\section*{Error bounds for the short-iterative Lanczos propagator}

Let $H$ be a time-independent Hermitian matrix and $v_1$ a unit vector. With $\tau=t/\hbar\ge0$, the equation $i\,d\psi/d\tau=H\psi$ with $\psi(0)=v_1$ has the solution $\psi(\tau)=e^{-i\tau H}v_1$. Norms are Euclidean, and arithmetic is taken to be free of rounding. The Lanczos recursion is
\begin{equation}\label{eq:rec}
\beta_{j+1}v_{j+1}=Hv_j-\alpha_jv_j-\beta_jv_{j-1},\qquad \alpha_j=v_j^\dagger Hv_j ,
\end{equation}
where $v_0=0$, $\beta_1=0$ and $\beta_{j+1}$ is the norm of the right side. We run it for $m$ steps, suppose $\beta_2,\dots,\beta_{m+1}>0$, and write $B_m=\beta_2\cdots\beta_{m+1}$.

The matrix $V_m$ has the columns $v_1,\dots,v_m$. The real symmetric tridiagonal matrix $T_m$ has the diagonal $\alpha_1,\dots,\alpha_m$ and the off-diagonal $\beta_2,\dots,\beta_m$. With $e_j$ the $j$th coordinate vector, the Lanczos approximation and its error are
\begin{equation}
\psi_m(\tau)=V_me^{-i\tau T_m}e_1,\qquad \varepsilon_m(\tau)=\|\psi(\tau)-\psi_m(\tau)\| .
\end{equation}

\subsection*{Problem 1: What the recursion reproduces}

Show that $v_1,\dots,v_{m+1}$ are orthonormal, that
\begin{equation}\label{eq:lan}
HV_m=V_mT_m+\beta_{m+1}v_{m+1}e_m^T ,
\end{equation}
and that
\begin{equation}\label{eq:pow}
H^kv_1=V_mT_m^ke_1\quad(0\le k<m),\qquad H^mv_1=V_mT_m^me_1+B_mv_{m+1}.
\end{equation}

\paragraph{Solution.}
Suppose $v_1,\dots,v_j$ are orthonormal. The right side of \eqref{eq:rec} is orthogonal to $v_j$ by the definition of $\alpha_j$. For $l<j$, the recursion for $Hv_l$ shows that $v_l^\dagger Hv_j=(Hv_l)^\dagger v_j$ equals $\beta_j$ if $l=j-1$ and vanishes otherwise. The right side is therefore orthogonal to these $v_l$ too, and orthonormality follows by induction. Equation \eqref{eq:lan} is \eqref{eq:rec} written column by column.

Since $T_m$ is tridiagonal, $e_m^TT_m^ke_1$ vanishes for $k<m-1$ and equals $\beta_2\cdots\beta_m$ for $k=m-1$. Start from $v_1=V_me_1$ and multiply repeatedly by $H$, using
\begin{equation}
HV_mT_m^ke_1=V_mT_m^{k+1}e_1+\beta_{m+1}\,(e_m^TT_m^ke_1)\,v_{m+1}.
\end{equation}
The last term first contributes at $k=m-1$, where it is $B_mv_{m+1}$. This proves \eqref{eq:pow}.

\subsection*{Problem 2: The integral bound}

With $f_m(s)=e_m^Te^{-isT_m}e_1$, prove
\begin{equation}\label{eq:int}
\varepsilon_m(\tau)\le I_m(\tau):=\int_0^\tau\beta_{m+1}|f_m(s)|\,ds ,
\end{equation}
and express $f_m$ through the eigenvalues $\mu_k$ of $T_m$.

\paragraph{Solution.}
Differentiating $\psi_m$ and using \eqref{eq:lan} gives $i\psi_m'=H\psi_m-\beta_{m+1}f_mv_{m+1}$. The difference $d=\psi-\psi_m$ thus obeys
\begin{equation}
i\,d'=Hd+\beta_{m+1}f_m\,v_{m+1},\qquad d(0)=0 .
\end{equation}
Variation of constants yields
\begin{equation}
d(\tau)=-i\beta_{m+1}\int_0^\tau f_m(s)\,e^{-i(\tau-s)H}v_{m+1}\,ds .
\end{equation}
The exponential is unitary and $\|v_{m+1}\|=1$, so the triangle inequality gives \eqref{eq:int}.

Because the off-diagonal elements of $T_m$ are nonzero, an eigenvector is fixed by its first component, and the $\mu_k$ are distinct. Cramer's rule gives $e_m^T(z-T_m)^{-1}e_1=\beta_2\cdots\beta_m/\prod_k(z-\mu_k)$. Multiplying by $e^{-isz}$ and summing the residues, we obtain
\begin{equation}\label{eq:res}
f_m(s)=\beta_2\cdots\beta_m\sum_{k=1}^m\frac{e^{-is\mu_k}}{\prod_{l\ne k}(\mu_k-\mu_l)} ,
\end{equation}
with empty products equal to 1. Evaluating $I_m$ therefore needs no further multiplication by $H$.

\subsection*{Problem 3: The product bound and a step-size rule}

Prove
\begin{equation}\label{eq:prod}
\varepsilon_m(\tau)\le I_m(\tau)\le\beta_2\cdots\beta_{m+1}\frac{\tau^m}{m!} .
\end{equation}
Show that the coefficient of $\tau^m$ cannot be lowered, and find a step that guarantees $\varepsilon_m\le\delta$ for a tolerance $\delta$.

\paragraph{Solution.}
For $m=1$ we have $|f_1|=1$ and $I_1=\beta_2\tau$. For $m\ge2$, apply $m-1$ Lanczos steps to the matrix $T_m$ itself, starting from $e_1$. The recursion produces the vectors $e_1,\dots,e_m$ and the same coefficients as before. The resulting approximation to $e^{-isT_m}e_1$ has no component along $e_m$, so $|f_m(s)|$ is at most the norm of its error. By Problem 2, $|f_m(s)|\le I_{m-1}(s)$. If the bound holds for $m-1$, then
\begin{equation}
I_m(\tau)\le\beta_{m+1}\int_0^\tau B_{m-1}\frac{s^{m-1}}{(m-1)!}\,ds=B_m\frac{\tau^m}{m!} ,
\end{equation}
which completes the induction.

Expanding both exponentials and using \eqref{eq:pow} gives
\begin{equation}
d(\tau)=\frac{(-i\tau)^m}{m!}B_mv_{m+1}+O(\tau^{m+1}).
\end{equation}
The ratio of the error to the product bound thus tends to 1 as $\tau\to0$, and no smaller coefficient can serve. Solving $B_m\tau^m/m!=\delta$ shows that $\varepsilon_m\le\delta$ for all times up to
\begin{equation}\label{eq:step}
t_\delta=\hbar\left(\frac{m!\,\delta}{B_m}\right)^{1/m}.
\end{equation}

\subsection*{Problem 4: Bringing in the spectral width}

Let the spectrum of $H$ lie in the interval $S=[E_c-2\rho,\,E_c+2\rho]$ of width $4\rho>0$. Show that every polynomial $p$ of degree below $m$ satisfies
\begin{equation}\label{eq:poly}
\varepsilon_m(\tau)\le2\max_{E\in S}\left|e^{-i\tau E}-p(E)\right| ,
\end{equation}
and that
\begin{equation}\label{eq:fac}
\varepsilon_m(\tau)\le B_m\frac{\tau^m}{m!}\le\frac{2(\rho\tau)^m}{m!} .
\end{equation}

\paragraph{Solution.}
Equation \eqref{eq:lan} gives $T_m=V_m^\dagger HV_m$. The $\mu_k$ are therefore expectation values of $H$ in unit vectors and lie in $S$. By \eqref{eq:pow}, $p(H)v_1=V_mp(T_m)e_1$. With $g(E)=e^{-i\tau E}-p(E)$ it follows that
\begin{equation}
d(\tau)=g(H)v_1-V_mg(T_m)e_1 .
\end{equation}
By the spectral theorem, and because $V_m$ preserves norms, each term has a norm of at most $\max_S|g|$. This proves \eqref{eq:poly}.

For any polynomial $\chi$ of degree $m$ with leading coefficient 1, \eqref{eq:pow} gives $v_{m+1}^\dagger\chi(H)v_1=B_m$, so that $B_m\le\max_S|\chi|$. The Chebyshev polynomial $C_m$, defined by $C_m(\cos\theta)=\cos m\theta$, has the leading coefficient $2^{m-1}$. We may therefore choose
\begin{equation}
\chi(E)=2\rho^m\,C_m\!\left(\frac{E-E_c}{2\rho}\right).
\end{equation}
Then $B_m\le2\rho^m$, and \eqref{eq:prod} gives \eqref{eq:fac}.

\subsection*{Problem 5: The a priori bound with a Gaussian factor}

For $\tau>0$, prove
\begin{equation}\label{eq:apr}
\varepsilon_m(\tau)\le8\,e^{-(\rho\tau)^2/m}\left(\frac{e\rho\tau}{m}\right)^m\qquad\text{if } m\ge2\rho\tau ,
\end{equation}
and compare this bound with \eqref{eq:fac}.

\paragraph{Solution.}
Put $x=\rho\tau$ and $E=E_c+2\rho\cos\theta$. The Jacobi--Anger expansion in Bessel functions reads
\begin{equation}
e^{-i\tau E}=e^{-i\tau E_c}\Big[J_0(2x)+2\sum_{k=1}^\infty(-i)^kJ_k(2x)\cos k\theta\Big].
\end{equation}
The terms with $k<m$ form a polynomial in $E$ of degree below $m$. Taking it as $p$ in \eqref{eq:poly} gives
\begin{equation}
\varepsilon_m\le4\sum_{k=m}^\infty|J_k(2x)| .
\end{equation}
The number $J_k(2x)$ is the coefficient of $z^k$ in the Laurent series of $e^{x(z-1/z)}$. On a circle $|z|=r>1$ the real part of $z-1/z$ is at most $r-1/r$, so Cauchy's estimate gives $|J_k(2x)|\le r^{-k}e^{x(r-1/r)}$. Summing the geometric series,
\begin{equation}
\varepsilon_m\le\frac{4\,r^{-m}e^{x(r-1/r)}}{1-1/r} .
\end{equation}
Choose $r=m/x$, which is at least 2 by hypothesis. Then $1/(1-1/r)\le2$ and the exponent becomes $m-x^2/m$, which proves \eqref{eq:apr}. The inequality consequently also holds with a larger prefactor, such as 12, in place of 8.

The ratio of \eqref{eq:apr} to the last member of \eqref{eq:fac} is $4\,m!\,(e/m)^me^{-x^2/m}$. By Stirling's formula it behaves for large $m$ as $4\sqrt{2\pi m}\,e^{-x^2/m}$. At fixed $x$ and large $m$, \eqref{eq:fac} is thus the smaller bound. Along $m=2x$ the ratio tends to zero, and \eqref{eq:apr} becomes the smaller one.

\subsection*{Problem 6: An MCTDH coefficient vector}

In the multiconfiguration time-dependent Hartree (MCTDH) method the wave function is $\Psi=\sum_JA_J\Phi_J$. Each $\Phi_J$ is a product of an electronic state and one of the orthonormal single-particle functions of each mode. Choose the gauge in which the time derivative of each single-particle function is orthogonal to all single-particle functions of its mode. The Dirac--Frenkel variational principle then gives
\begin{equation}
i\hbar\dot A=KA,\qquad K_{JL}=\langle\Phi_J|\hat H|\Phi_L\rangle .
\end{equation}
We hold $K$ fixed during a step, so that it plays the role of $H$. All errors below refer to this equation with fixed $K$.

As a model for an ethylene cation in a process plasma, take two electronic states and two modes:
\begin{equation}
\hat H=\hbar\omega_1\hat n_1+\hbar\omega_2\hat n_2+\left(\frac{\Delta}{2}+\kappa q_1\right)\sigma_z+\lambda q_2\sigma_x .
\end{equation}
The Pauli matrices act on the electronic states, the $\hat n_k$ are oscillator number operators, and the dimensionless coordinates have the matrix elements $\langle n+1|q|n\rangle=\sqrt{(n+1)/2}$. The parameters are assumed, so the results are the model's and not the molecule's: $\hbar\omega_1=0.2$~eV, $\hbar\omega_2=0.1$~eV, $\Delta=2$~eV, $\kappa=0.2$~eV and $\lambda=0.3$~eV.

For this step, let the single-particle functions be the four lowest oscillator states of each mode, so that $A$ has $2\cdot4\cdot4$ components. Start with $\sigma_z=+1$ and both modes in their ground states.

(a) Find $\rho$ and the Lanczos coefficients for $m=6$.
(b) Compare the error and the bounds at $t=1$~fs.
(c) For $\delta=1 \times 10^{-6}$, find the step $t_\delta$ at $m=6$, and the dimensions $m$ that the a priori bounds require for the step of part (b).

\paragraph{Solution.}
(a) Diagonalising $K$ gives the extreme eigenvalues $-1.12$~eV and $2.15$~eV. A quarter of their difference is $\rho=0.817$~eV.

Acting on the initial vector, $K$ returns that vector with the amplitude $\Delta/2$ and creates two one-quantum states with the amplitudes $\kappa/\sqrt2$ and $\lambda/\sqrt2$. Hence $\alpha_1=\Delta/2$ and $\beta_2=\sqrt{(\kappa^2+\lambda^2)/2}$. Continuing \eqref{eq:rec} gives:

\begin{center}
\begin{tabular}{ccc}
$j$ & $\alpha_j$ (eV) & $\beta_{j+1}$ (eV)\\ \hline
1 & $1.000$ & $0.255$\\
2 & $-0.254$ & $1.007$\\
3 & $0.560$ & $0.368$\\
4 & $0.347$ & $1.104$\\
5 & $0.398$ & $0.470$\\
6 & $0.791$ & $0.973$
\end{tabular}
\end{center}

The product of the last column is $B_6=0.0477\ \mathrm{eV}^6$.

(b) Here $\tau=1.52\ \mathrm{eV}^{-1}$ and $\rho\tau=1.24$, so the condition $m\ge2\rho\tau$ holds. We obtain the error by summing the power series of both exponentials, and $I_6$ by quadrature with \eqref{eq:res}.

\begin{center}
\begin{tabular}{lc}
Quantity & Value\\ \hline
Error $\varepsilon_6$ & $7.01 \times 10^{-4}$\\
Integral bound \eqref{eq:int} & $7.17 \times 10^{-4}$\\
Product bound \eqref{eq:prod} & $8.15 \times 10^{-4}$\\
A priori bound \eqref{eq:fac} & $0.0102$\\
A priori bound \eqref{eq:apr} & $0.196$
\end{tabular}
\end{center}

The integral bound is $1.02$ times the error, and the product bound is $1.16$ times the error. Passing to \eqref{eq:fac} discards the information about the initial vector contained in $B_6$ and costs a further factor $2\rho^6/B_6=12.5$.

(c) Equation \eqref{eq:step} gives $t_\delta=0.327$~fs. The error at this time is $9.84 \times 10^{-7}$, below the tolerance as \eqref{eq:prod} requires.

For the full step of $1$~fs, the bound \eqref{eq:apr} first falls below $\delta$ at $m=13$, and the last member of \eqref{eq:fac} does so at $m=11$. Both dimensions are determined by $\rho\tau$ and $\delta$, so each guarantees the tolerance for every normalised coefficient vector propagated over this step with the same $K$.

The error $\varepsilon_6$ and its four bounds are plotted against the step $t$ for the same $K$ and initial vector, over a range in which $m=6$ satisfies $m\ge2\rho\tau$; the vertical line marks $t_\delta=0.327$ fs. The integral bound stays close to the error throughout, while the product bound merges with the error at short steps and moves away from it at longer ones. Both a priori bounds lie well above these curves, the last member of \eqref{eq:fac} by the constant factor 12.5 over the product bound.

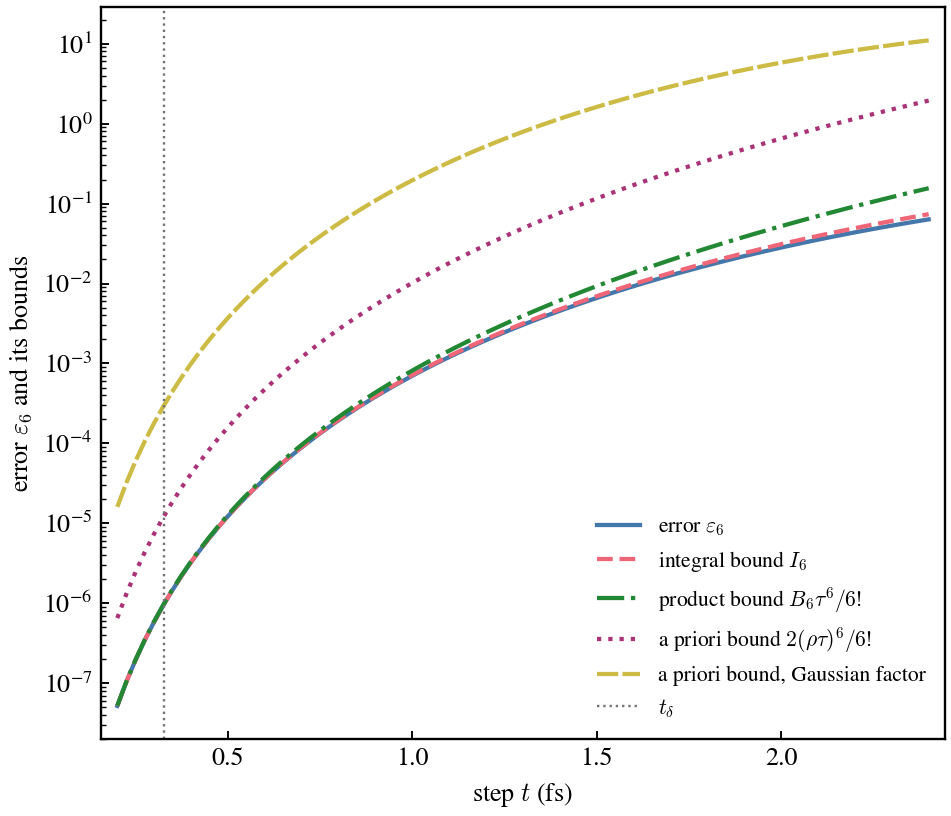

